\section*{Tilt angle and thickness of a close-packed blocking monolayer}

A blocking monolayer is modelled here as a layer of straight, parallel chains, each fixed to a flat surface by one head group. Seven problems lead from the spacing of the head groups to the tilt of the chains, the thickness of the layer and the height it presents to a film growing beside it. At each line marked \textbf{Predict}, cover what follows and commit to an answer.

The conventions are these.
\begin{itemize}
\item The head groups lie in the plane $z=0$ on a regular mesh, with one chain on every mesh point. The area of surface per head group is $A_s$.
\item The tilt $\theta$ is the angle between the chain axis and the surface normal, with $0\le\theta<\pi/2$. The azimuth $\varphi$ is the in-plane direction in which the chains lean.
\item $L$ is the distance along the axis from the head group to the upper end of the chain. The thickness $t$ is the height of the upper ends above $z=0$.
\item $A_0$ is the area per chain in a plane normal to the axis when the chains are densely packed, with each chain's share of the gaps included. The model fixes this area at every tilt and lets the shape of the cell follow the mesh.
\end{itemize}

\subsection*{Problem 1. From spacing to area}

Head groups form a hexagonal mesh with nearest-neighbour spacing $d$. Find $A_s$, and find how a small fractional change of $d$ changes it.

\textbf{Solution.} Two mesh vectors of length $d$ that enclose an angle of $\pi/3$ span the unit cell:
\begin{equation}
\mathbf a_1=d\,(1,0,0),\qquad \mathbf a_2=d\left(\tfrac12,\tfrac{\sqrt3}{2},0\right).
\end{equation}
The cell contains one mesh point, so its area is the area per head group:
\begin{equation}
A_s=|\mathbf a_1\times\mathbf a_2|=\frac{\sqrt3}{2}\,d^2 .
\label{eq:hex}
\end{equation}

\textbf{Predict.} If $d$ grows by a small fraction $x$, by what fraction does $A_s$ grow?

The new area is $A_s(1+x)^2=A_s(1+2x+x^2)$. To first order in $x$ the fractional growth is $2x$. Problem 7 uses this factor of two.

\subsection*{Problem 2. What a tilted chain sees}

The chains lean by $\theta$ in the direction $\varphi$. Find the area available to each chain in a plane normal to its axis.

\textbf{Predict.} Is this area larger or smaller than $A_s$, and does it depend on $\varphi$?

\textbf{Solution.} The unit vector along the chains is
\begin{equation}
\mathbf u=(\sin\theta\cos\varphi,\ \sin\theta\sin\varphi,\ \cos\theta).
\end{equation}
Look along $\mathbf u$. The chains then appear as points on a new mesh, whose vectors are the old ones with their components along $\mathbf u$ removed:
\begin{equation}
\mathbf b_i=\mathbf a_i-(\mathbf a_i\cdot\mathbf u)\,\mathbf u,\qquad i=1,2 .
\end{equation}
Both $\mathbf b_1$ and $\mathbf b_2$ are normal to $\mathbf u$, so their cross product is parallel to $\mathbf u$, and the area of the new cell is the magnitude of $\mathbf u\cdot(\mathbf b_1\times\mathbf b_2)$. Expanding the cross product gives
\begin{equation}
\mathbf b_1\times\mathbf b_2=\mathbf a_1\times\mathbf a_2-(\mathbf a_2\cdot\mathbf u)\,\mathbf a_1\times\mathbf u-(\mathbf a_1\cdot\mathbf u)\,\mathbf u\times\mathbf a_2 .
\end{equation}

\textbf{Predict.} Which terms survive the scalar product with $\mathbf u$?

The last two terms are normal to $\mathbf u$ and drop out. The first is $A_s$ times the surface normal, whose scalar product with $\mathbf u$ is $\cos\theta$. Therefore
\begin{equation}
A_\perp=A_s\cos\theta .
\label{eq:perp}
\end{equation}
A tilt reduces the area available to each chain, and the azimuth has dropped out. The argument used the area of the surface cell and not its shape, so equation (\ref{eq:perp}) holds for any flat mesh with one chain per cell.

\subsection*{Problem 3. The dense-packing condition}

Each chain needs the area $A_0$ normal to its axis. Find the tilt at which the layer has no spare area. Treat the cases $A_s>A_0$, $A_s=A_0$ and $A_s<A_0$.

\textbf{Solution.} Chains that do not overlap need $A_\perp\ge A_0$. The spare fraction of the available area is
\begin{equation}
w(\theta)=1-\frac{A_0}{A_s\cos\theta}.
\label{eq:spare}
\end{equation}

\textbf{Predict.} Start with upright chains and $A_s>A_0$. As the chains lean over, does $w$ rise or fall?

Upright chains leave the fraction $w(0)=1-A_0/A_s$ unused. As $\theta$ grows, $\cos\theta$ falls and $w$ falls with it. Dense packing is the point $w=0$:
\begin{equation}
\boxed{\cos\theta=\frac{A_0}{A_s}}
\label{eq:tilt}
\end{equation}
Since $\cos\theta$ decreases steadily from 1 towards 0 over the permitted range, equation (\ref{eq:tilt}) has one solution for each $A_s\ge A_0$. A larger tilt would make $w$ negative, which means overlap. The dense tilt is therefore the largest tilt that the chains can adopt together.

The three cases follow.
\begin{itemize}
\item For $A_s>A_0$ the chains tilt, and the tilt closes the spare area.
\item For $A_s=A_0$ they stand upright.
\item For $A_s<A_0$ the available area $A_s\cos\theta$ is below $A_0$ at every tilt. The mesh then cannot carry a chain on every point, and the premise of full occupation fails.
\end{itemize}

\subsection*{Problem 4. The thickness of the layer}

Find the thickness $t$ of the densely packed layer in terms of $L$, $A_0$ and $A_s$. Confirm it by counting volume.

\textbf{Predict.} Is the thickness $L\cos\theta$ or $L/\cos\theta$? Decide by asking what happens to a fixed volume of chain when it is given more surface to cover.

\textbf{Solution.} The upper end of a chain lies at $L\mathbf u$ from its head group. Its height is the $z$ component, $L\cos\theta$. Inserting equation (\ref{eq:tilt}) gives
\begin{equation}
\boxed{t=L\cos\theta=\frac{L\,A_0}{A_s}}
\label{eq:thick}
\end{equation}

For the count of volume, treat the space of one chain as a tilted prism whose two ends are cut parallel to the surface. Its section normal to the axis has area $A_0$. By the projection rule of Problem 2, its horizontal section has area $A_0/\cos\theta$. Adding up horizontal slices gives
\begin{equation}
V=\int_0^{L\cos\theta}\frac{A_0}{\cos\theta}\,dz=A_0L .
\label{eq:vol}
\end{equation}
The volume per chain does not depend on the tilt. In the dense layer each horizontal section fills the area $A_s$, so the same volume equals $A_s t$. Setting $A_st=A_0L$ returns equation (\ref{eq:thick}).

This also settles the prediction. With $A_0L$ fixed, a larger surface area per chain must give a thinner layer. The form $L/\cos\theta$ would give a thicker one.

\textbf{Predict.} The same chains form dense layers on two surfaces, 1 and 2, with hexagonal spacings $d_1$ and $d_2$. What is the ratio of the thicknesses?

$L$ and $A_0$ cancel, and equation (\ref{eq:hex}) gives
\begin{equation}
\frac{t_1}{t_2}=\frac{A_{s,2}}{A_{s,1}}=\left(\frac{d_2}{d_1}\right)^2 .
\label{eq:ratio}
\end{equation}

\subsection*{Problem 5. A small excess of area}

Write $A_s=A_0(1+\varepsilon)$ with $\varepsilon\ge0$. Compare how the tilt and the loss of thickness grow from $\varepsilon=0$. Then find how the tilt of an already tilted layer responds to a small change of $A_s$.

\textbf{Predict.} One of the two quantities grows in proportion to $\varepsilon$ and the other as its square root. Which is which?

\textbf{Solution.} Equation (\ref{eq:tilt}) becomes $\cos\theta=1/(1+\varepsilon)$. The fractional loss of thickness, relative to upright chains, is
\begin{equation}
\frac{L-t}{L}=1-\cos\theta=\frac{\varepsilon}{1+\varepsilon}.
\label{eq:loss}
\end{equation}
It starts in proportion to $\varepsilon$. For the tilt, use $1-\cos\theta=2\sin^2(\theta/2)$:
\begin{equation}
\sin\frac{\theta}{2}=\sqrt{\frac{\varepsilon}{2(1+\varepsilon)}},\qquad
\theta\to\sqrt{2\varepsilon}\quad\text{as }\varepsilon\to0 ,
\label{eq:half}
\end{equation}
with $\theta$ in radians. The tilt is the square-root quantity. Near the upright state, a small excess of area thus produces a tilt that is large compared with the fractional loss of thickness.

The curves of the tilt and of the fractional loss of thickness draw apart towards small $\varepsilon$, where the tilt has half the slope of the loss on these logarithmic axes. Both are plotted against the fractional excess of area, with the tilt in radians, and neither depends on the values of $A_0$ and $L$. The tilt follows its limit $\sqrt{2\varepsilon}$ closely at small $\varepsilon$ and falls below it as the excess grows.

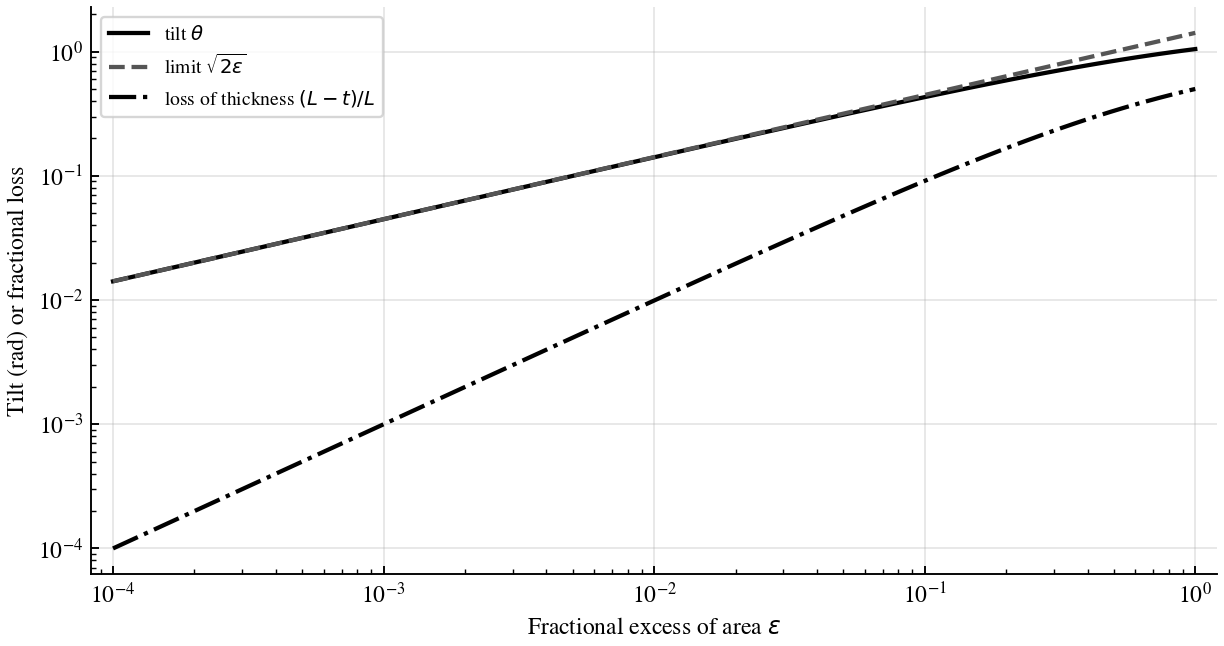

For a layer that is already tilted, differentiate $A_s\cos\theta=A_0$ at fixed $A_0$:
\begin{equation}
\cos\theta\,dA_s-A_s\sin\theta\,d\theta=0
\quad\Longrightarrow\quad
\frac{d\theta}{d\ln A_s}=\cot\theta .
\label{eq:cot}
\end{equation}
The thickness obeys
\begin{equation}
\frac{d\ln t}{d\ln A_s}=-1
\end{equation}
at every tilt, because $t$ is inversely proportional to $A_s$.

\textbf{Predict.} Two layers receive the same small fractional increase of $A_s$. Which one changes its tilt more, the steep one or the leaning one?

The cotangent falls as $\theta$ grows from 0 to $\pi/2$. The steeper layer, with the smaller $\theta$, changes its tilt more.

\subsection*{Problem 6. Alkanethiol chains on Ag(111)}

Apply the result to a model alkanethiol monolayer on Ag(111). The head groups form a hexagonal mesh with an assumed spacing of 0.47 nm. For comparison, take a model reference surface with a larger assumed spacing of 0.50 nm. Both carry the same chains, with an assumed area $A_0$ of 0.185 nm$^2$ and an assumed length $L$ of 2.0 nm. Find the tilt and thickness of both layers. The numbers that follow are those of the model.

\textbf{Predict.} Which layer is thicker, and which leans further?

\textbf{Solution.} Equation (\ref{eq:hex}) gives the area per head group on the silver surface:
\begin{equation}
A_s=\frac{\sqrt3}{2}\,(0.47\ \text{nm})^2=0.191\ \text{nm}^2 .
\end{equation}
This exceeds $A_0$, so a dense layer exists. Equations (\ref{eq:tilt}) and (\ref{eq:thick}) then give
\begin{equation}
\cos\theta=0.967,\qquad \theta=14.8^\circ,\qquad t=1.93\ \text{nm}.
\end{equation}
The same steps for the reference surface complete the comparison.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Ag(111) model & Reference model\\
\hline
$A_s$ (nm$^2$) & 0.191 & 0.217\\
Spare fraction if upright (\%) & 3.30 & 14.6\\
Dense tilt $\theta$ (degrees) & 14.8 & 31.3\\
Thickness $t$ (nm) & 1.93 & 1.71\\
$\cot\theta$ & 3.80 & 1.64\\
\hline
\end{tabular}
\end{center}

The smaller area per head group makes the chains stand steeper and the blocking layer thicker. The ratio of the thicknesses is 1.13, which equals the inverse squared ratio of the spacings, as equation (\ref{eq:ratio}) demands.

The second row of the table shows what the tilt accomplishes. Upright chains would leave that fraction of the layer's cross-section empty. The dense tilt brings it to zero on both surfaces, and the price is the loss of thickness in equation (\ref{eq:loss}).

\subsection*{Problem 7. The silver layer at deposition temperature}

The spacing in Problem 6 refers to 293 K. The sample is heated to 423 K for atomic layer deposition. The linear expansion coefficient of silver is 18.9 ppm/K at 293 K (compiled value, Kaye and Laby Online, NPL), and the model holds it constant over the interval. The head groups follow the expansion of the lattice, the layer stays intact and dense, and $A_0$ and $L$ keep their values.

(a) Find the new tilt and thickness.

(b) A film grows on an unblocked area next to the layer. It starts at the height $z=0$ in the first cycle and gains an assumed 0.1 nm per cycle. Find how many cycles it can complete with its top still below the top of the blocking layer.

\textbf{Predict.} Does heating make the chains lean more or less?

\textbf{Solution.} (a) With the expansion coefficient $\alpha$ and the temperature rise $\Delta T$ of 130 K, the spacing grows by the fraction $x=\alpha\,\Delta T$, which is 0.246 \%. The area becomes
\begin{equation}
A_s'=A_s(1+x)^2 ,
\end{equation}
a growth of 0.492 \%. The chains now have more surface to cover, so they lean more.

Estimate the change before computing it in full. Equation (\ref{eq:cot}), with the fractional growth $2x$ from Problem 1, gives
\begin{equation}
\Delta\theta\approx2x\cot\theta=1.07^\circ .
\end{equation}

\textbf{Predict.} Will the full calculation give a larger or a smaller change than this estimate?

The estimate holds the cotangent at its initial value, while the cotangent falls as the chains lean over. It also replaces $\ln(A_s'/A_s)=2\ln(1+x)$ by the larger quantity $2x$. Both simplifications push the estimate up, so the full change must be smaller. The full calculation is
\begin{equation}
\cos\theta'=\frac{A_0}{A_s(1+x)^2},\qquad \theta'=15.8^\circ,\qquad \theta'-\theta=1.03^\circ .
\end{equation}
The thickness follows from equation (\ref{eq:thick}):
\begin{equation}
t'=\frac{L\,A_0}{A_s(1+x)^2}=1.92\ \text{nm}.
\end{equation}
It has fallen by 0.490 \%.

(b) After $N$ cycles the film has the height $Ng$, where $g$ is the growth per cycle. Its top lies below the top of the blocking layer as long as
\begin{equation}
Ng<t'=\frac{L\,A_0}{A_s'} .
\end{equation}

\textbf{Predict.} The ratio $t'/g$ is 19.2. Should it be rounded up or down?

The film must still be below the top when the last counted cycle ends, so the ratio is rounded down. The film completes 19 cycles below the top of the layer, and cycle 20 carries it above. For a given chain and a given growth per cycle, the ratio $t'/g$ is inversely proportional to the area per head group. In this model, the closer spacing on silver thus gives the blocking layer more height against the neighbouring film than the wider reference mesh does at the same temperature, if that mesh expands by the same fraction.